# Sign of the square-root term in the grating fit

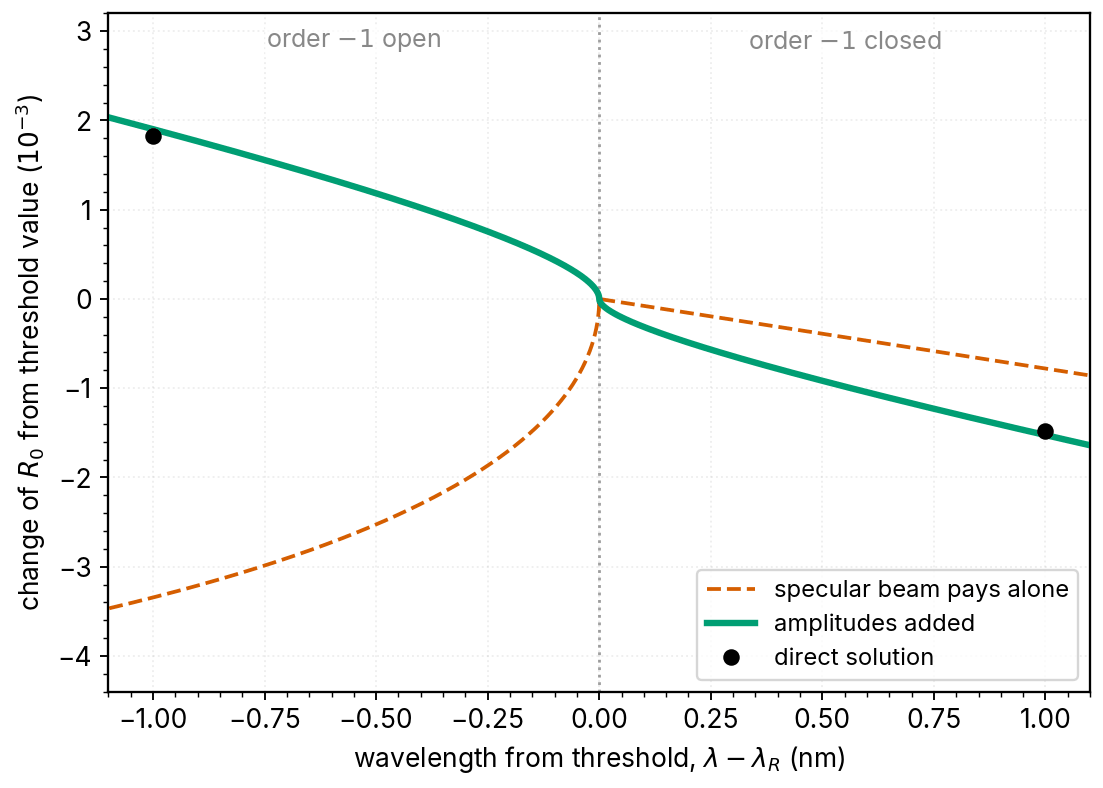

Hi Leilani,

Leave the sign of the square-root term free in your fit, and give each side of the threshold its own coefficient. Many people would force $R_0$, the specular reflectance, to drop when a new diffraction order opens, since that order carries power away. The left half of the figure shows why you shouldn't.

The dashed curve is that expectation: the specular beam alone pays for order −1. Now find the black dot on the same side, which comes from solving the full boundary problem. It lies on the other side of zero.

So who pays? The straight dashed line on the right is the ordinary drift of $R_0$ with wavelength. Extend it to the left, and at −1 nm it would stand at about +0.8. The dashed curve is at about −3.3 there, so order −1 takes roughly

$$0.8-(-3.3)=4.1$$

in units of $10^{-3}$ of the incident power. Add the height of the black dot, because the specular beam has gained as well, and the bill comes to about 6. The model has no absorption and no other order is open above the grating, so the light transmitted into the substrate must have fallen by that amount since threshold.

The sign is set by interference. Some light scatters into the grazing order and back into the specular direction, where its amplitude adds to what is already there. The relative phase decides whether $R_0$ rises or falls.

This is also why you need a root term on the right. Order −1 is closed there and carries no power away, yet the green curve leaves zero vertically while the dashed line just drifts. The closed order still has a field near the surface, and that field still scatters light back, with its phase turned by a quarter cycle. Hence the separate coefficient. Keep a common linear term too: by 1 nm the drift is as large as the root contribution on the right.

The power argument does fix the sign for a lossless grating that transmits nothing and has the specular beam as its only open order before threshold. Then only the specular beam can pay.

The calculation is for s-polarized light at 35° on 150 nm high lines with a 400 nm period, with lines and substrate both of index 2.4. The substrate is infinitely thick. If your wafer is transparent with a polished back, suppress the light returning from that face or model it before you fit, because it brings square-root terms of its own.

Best,
Tomasz